Question: How much Cu does a solder bump use up over several reflows?

I have eutectic SnPb bumps on a thin sputtered Cu film, and each bump is melted five times between bumping and final assembly. Cu is lost in two ways: it dissolves in the molten solder, and it goes into the intermetallic layer at the interface. Can I take the loss in the first reflow and multiply it by five? If not, how do the two losses combine, and where does the size of the bump come in? I would like a derivation with the assumptions spelled out, so that I can work out the film thickness I need.

Answer

Under the premises below, multiplying by five overestimates the loss. The Cu that saturates the solder is paid for once, in proportion to the solder volume per pad area. The Cu that goes into the compound layer grows as the cube root of the total molten time. The derivation combines a mass balance, which gives the Cu loss for a given layer thickness, with a growth law, which gives that thickness after any sequence of reflows.

1. Premises and notation

P1. A bump of initially Cu-free solder has volume V, density ρ_s and Sn mass fraction s. It sits on a pad of area A, made of a Cu film of initial thickness L and density ρ_Cu. The film is the bump's sole source of Cu, no metal leaves the joint, and whatever lies under the film does not react.

P2. The Cu surface recedes as a flat front over the area A, with no supply from the sides. The thickness lost is called x.

P3. One Cu–Sn compound forms at the interface, with fixed density ρ_η and fixed Cu mass fraction w. Its thickness h is defined as the volume of the layer divided by A, so h is a mean thickness if the layer is bumpy. Before the first reflow, h = 0.

P4. Every reflow takes place at the same fixed temperature, and reflow number i keeps the solder molten for a time t_i. Throughout that time the liquid is saturated with respect to the compound; the time needed to reach saturation is counted as zero. The saturation mass fraction c is the mass of dissolved Cu divided by the mass of the whole liquid, Cu included. It is taken as constant, with 0 < c < w < 1.

P5. While the solder is molten, the layer grows at a rate fixed by its present thickness:

    dh/dt = K³/(3h²).    (1)

The constant K has the dimension of length per time^(1/3) and is the same in every reflow. The layer stays attached to the pad.

P6. Between reflows, heating and cooling included, neither x nor h changes. Any Cu that comes out of solution on cooling stays in the body of the bump and dissolves again at the next melting.

2. The mass balance

Take any moment at which the solder is molten. The compound layer has the mass

    m_η = ρ_η A h,

and the liquid has some mass m_L, which is still unknown. The Cu that has left the film is either in the liquid or in the layer:

    ρ_Cu A x = c m_L + w m_η.    (2)

Everything other than Cu came from the original solder, and it too is either in the liquid or in the layer:

    ρ_s V = (1 − c) m_L + (1 − w) m_η.    (3)

Solving (3) for the mass of the liquid gives

    m_L = [ρ_s V − (1 − w) m_η]/(1 − c).

The square bracket is the original solder less the Sn that is now bound in the layer. The division by 1 − c appears because c is a fraction of the whole liquid: each unit mass of Cu-free solder holds a mass c/(1 − c) of Cu. Inserting m_L in (2),

    ρ_Cu A x = [c/(1 − c)] [ρ_s V − (1 − w) m_η] + w m_η.    (4)

Now collect the terms in m_η. Their coefficient is

    w − c(1 − w)/(1 − c) = [w − wc − c + cw]/(1 − c) = (w − c)/(1 − c).

Dividing (4) by ρ_Cu A and using m_η = ρ_η A h then gives

    x = x_s + b h,    (5)

with

    x_s = c ρ_s V/[(1 − c) ρ_Cu A],    (6)

    b = (ρ_η/ρ_Cu) (w − c)/(1 − c).    (7)

Here x_s is the Cu thickness that saturates the original solder. The pure number b is the net Cu thickness used per unit thickness of compound, and it is positive because w > c. Equation (5) contains no time, so it holds whatever route the layer took to reach the thickness h.

3. What b counts

The Cu contained in the layer corresponds to a film thickness b₀h, where

    b₀ = w ρ_η/ρ_Cu.

The film supplies less than this. When Sn moves from the liquid into the layer, the Cu that it held in solution is released and covers part of the need. Subtracting (7) from b₀ and dividing by b₀ gives the relative size of that part:

    (b₀ − b)/b₀ = c(1 − w)/[w(1 − c)].    (8)

This is positive, so using b₀ in place of b overestimates the loss, and it tends to zero as c → 0.

For a compound with the formula Cu_pSn_q, the fraction w follows from the atomic masses m_Cu and m_Sn:

    w = p m_Cu/(p m_Cu + q m_Sn).    (9)

4. A transport model that gives the growth law

The budget needs (1) as a premise, and the following model shows how such a law can arise. Let the layer consist of grains that keep their shape and arrangement as they coarsen, so that all lengths in the grain pattern are proportional to h. Let the grains be separated by liquid channels of fixed width δ, whose own contents are left out of the mass balance. Let all the Cu leaving the film pass through these channels by steady diffusion, with diffusion coefficient D, under a fixed difference Δn in Cu mass per unit volume between the foot and the top of a channel.

Seen from above, the length of channel per unit pad area scales as an inverse length, so it is α/h with a constant α. The open fraction of the pad is therefore αδ/h. The diffusion path is βh, with another constant β. By Fick's law, the mass of Cu leaving per unit pad area and unit time is

    J = (αδ/h) · D Δn/(βh) = αδD Δn/(βh²).

One factor 1/h comes from the lengthening path, and the other from the thinning out of the channels. The same flux equals ρ_Cu dx/dt, which by (5) is ρ_Cu b dh/dt. Equating the two expressions gives (1), with

    K³ = 3αδD Δn/(β b ρ_Cu).

5. Chaining the reflows

Multiply (1) by 3h². The left side becomes the derivative of h³:

    d(h³)/dt = K³.

In this form the law is regular at h = 0. Let h_i be the thickness at the end of reflow i, with h₀ = 0. By P6, reflow i starts from the thickness that the previous one left, so integration over its duration gives

    h_i³ − h_(i−1)³ = K³ t_i.

Add these equations for i = 1 to N. Each intermediate cube appears once with each sign and cancels, which leaves

    h_N³ = K³ τ,  where τ = t₁ + t₂ + … + t_N,

and hence

    h_N = K τ^(1/3).    (10)

The cubes of the thicknesses add. Neither the order of the reflows nor the way in which the total molten time is divided among them affects h_N.

Restarting the cube-root law at every reflow would give K Σ t_i^(1/3) instead. The cube of that sum contains K³τ plus positive cross terms, so for two or more reflows it is too large. It treats each reflow as starting on bare Cu, whereas (1) makes the existing layer slow the growth.

The dissolution term does not repeat either. By P6, the body of the bump at the start of a reflow contains the same Cu, Sn and Pb as at the end of the previous one. By P4 it returns to the same temperature, so it melts into a liquid that is already saturated. This is why x_s appears once in (5), however often the bump has been melted.

6. The budget

Inserting (10) in (5) gives the Cu thickness used in N reflows:

    x_N = c ρ_s V/[(1 − c) ρ_Cu A] + b K (t₁ + t₂ + … + t_N)^(1/3),    (11)

with b given by (7). If a reserve of thickness L_r is to remain after the last reflow, the deposited film must satisfy

    L ≥ x_N + L_r.    (12)

Since x increases with molten time, meeting (12) at the end also meets it at every earlier stage.

The result holds under P1 to P6 for as long as both reactants last. For Cu this means x_N < L. For Sn it means that the layer contains less than the bump started with:

    (1 − w) ρ_η A h_N < s ρ_s V.    (13)

As s ≤ 1, condition (13) also makes the liquid mass m_L positive.

7. Consequences

Equal reflows. If each reflow lasts a time t, define g = bK t^(1/3). Then (11) becomes

    x_N = x_s + g N^(1/3).

The first reflow costs x_s + g. For n ≥ 2, the identity u³ − v³ = (u − v)(u² + uv + v²), with u³ = n and v³ = n − 1, gives the cost of reflow n:

    x_n − x_(n−1) = g/[n^(2/3) + (n(n − 1))^(1/3) + (n − 1)^(2/3)].

The denominator rises with n, so each reflow costs less than the one before. It takes eight reflows to double the compound term of the first. The estimate proposed in the question exceeds the loss by

    N x₁ − x_N = (N − 1) x_s + (N − N^(1/3)) g,

and both terms are positive for N > 1.

Allowed molten time. For a given film, (12) requires bKτ^(1/3) ≤ L − L_r − x_s. If L − L_r ≤ x_s, saturating the solder takes the whole allowance and no reflow fits the budget. Otherwise both sides can be cubed, and the total molten time may not exceed

    τ_max = [(L − L_r − x_s)/(bK)]³.    (14)

The allowed number of equal reflows is the whole-number part of τ_max/t. Doubling the margin L − L_r − x_s multiplies the allowed time by eight, and doubling K divides it by eight.

Bump size. The geometry enters (11) through the ratio V/A. Take the solder as a spherical cap of height H on a circular pad of radius a. The radius R of the sphere obeys (H − R)² + a² = R², so R = (a² + H²)/(2H). At a depth z below the apex the cross-section has the area π(2Rz − z²). Integration from z = 0 to H gives

    V = π(RH² − H³/3) = πH(3a² + H²)/6,

and division by A = πa² gives

    V/A = H/2 + H³/(6a²).    (15)

Scaling a and H by a common factor scales x_s by that factor and leaves the compound term unchanged. Shrinking the bump at fixed shape therefore reduces the Cu needed less than in proportion. The two terms of (11) are equal at the molten time

    τ_× = [x_s/(bK)]³,    (16)

with dissolution the larger before that time and the compound term the larger after it.

Unsaturated liquid. Suppose P4 is relaxed, so that the liquid holds a Cu fraction c′ below c. Equation (4) still applies with c′ in place of c. Its bracket ρ_s V − (1 − w) m_η is positive by (13), and c′/(1 − c′) has the positive derivative 1/(1 − c′)². At a given layer thickness, the saturated result (5) is thus an upper bound on the loss.

Solder that already contains Cu. Suppose P1 is relaxed, so that the solder starts with a Cu mass fraction c₀ ≤ c. The left side of (2) gains the term c₀ρ_s V, and the left side of (3) becomes (1 − c₀)ρ_s V. The same elimination gives

    x_s = (c − c₀) ρ_s V/[(1 − c) ρ_Cu A],

with b unchanged. Starting with saturated solder removes the first term of (11) and leaves the second.

8. Numerical illustration

Take a model of a eutectic SnPb bump, with a given Sn mass fraction of 63 %, shaped as a cap of height 100 µm on a pad of radius 50 µm. The sputtered film is 1.0 µm thick, and a reserve of 0.2 µm is required. There are five reflows, each with 60 s of molten time.

The compound is assumed to be Cu₆Sn₅, with the atomic masses 63.546 amu for Cu and 118.71 amu for Sn as given inputs. The following are assumed parameters of the model, so the results are the model's and are not measured properties of SnPb on Cu:

    ρ_Cu = 9.0 g/cm³
    ρ_s = 8.4 g/cm³
    ρ_η = 8.3 g/cm³
    c = 0.3 % by mass
    K³ = 0.015 µm³/s, that is, K = 0.247 µm/s^(1/3)

Equation (15) gives V/A = 117 µm, and (6) then gives x_s = 0.328 µm. Equation (9) gives w = 0.391, and (7) gives b = 0.359. By (8), b lies 0.47 % below b₀. The compound term of a single reflow is g = 0.347 µm.

Equations (10) and (11) give the state after each reflow, with all thicknesses in µm:

    n    layer h    Cu used x    Cu left L − x
    1    0.965      0.674        0.326
    2    1.216      0.764        0.236
    3    1.392      0.828        0.172
    4    1.533      0.878        0.122
    5    1.651      0.920        0.080

Both reactants last: some Cu remains after the fifth reflow, and the layer then holds 1.35 % of the bump's Sn, which satisfies (13). By (16), the compound term overtakes the dissolution term at 50.7 s, within the first reflow. That reflow accounts for 73 % of the total loss. Multiplying its loss by five would give 3.37 µm, which is 3.7 times the result of (11).

The loss given by (11) and the estimate N x₁ agree at the end of the first reflow and then draw apart, as the plot against total molten time shows for the model bump with 60 s per reflow. The estimate climbs in a straight line, whereas the curve of (11) starts at x_s = 0.328 µm and flattens as the layer thickens. Even so, it crosses the allowance L − L_r = 0.80 µm at τ_max, during the third reflow.

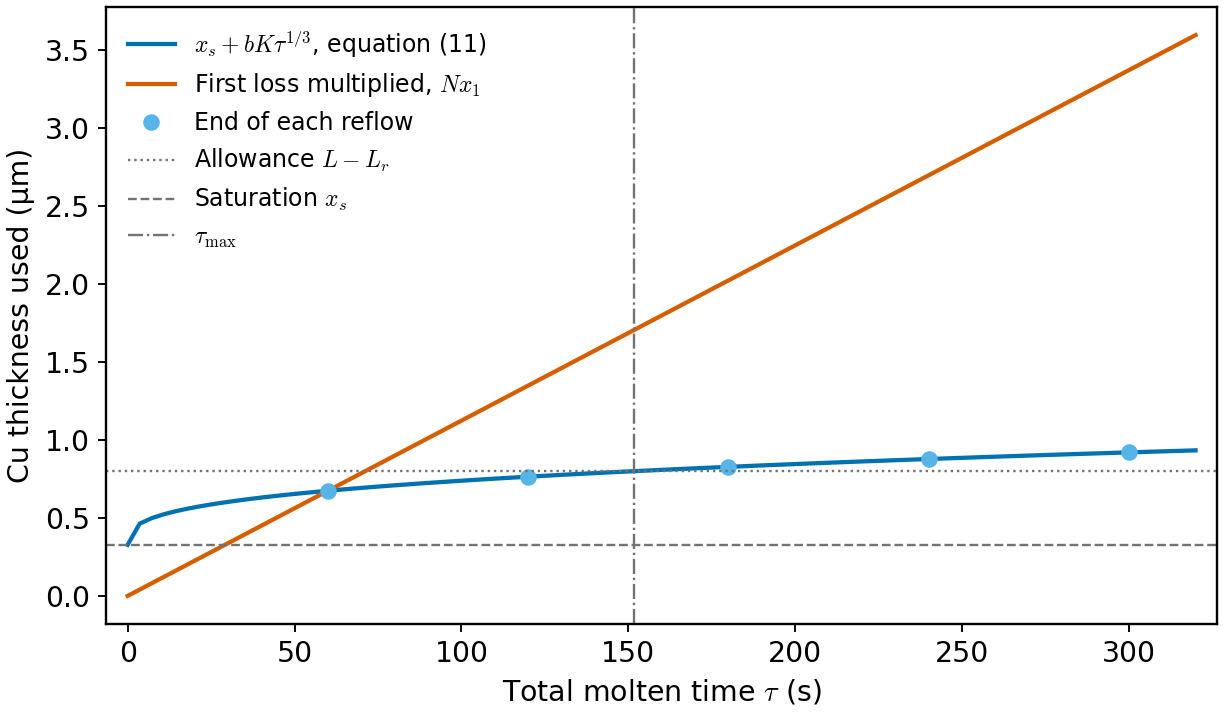

For the given film and reserve, (14) allows 152 s of molten time. Two reflows fit within the budget, and the third cuts into the reserve. To pass all five with the reserve intact, the model bump needs 0.328 µm of Cu to saturate the solder, 0.593 µm to grow the compound and 0.2 µm to remain, for a film thickness of at least 1.12 µm.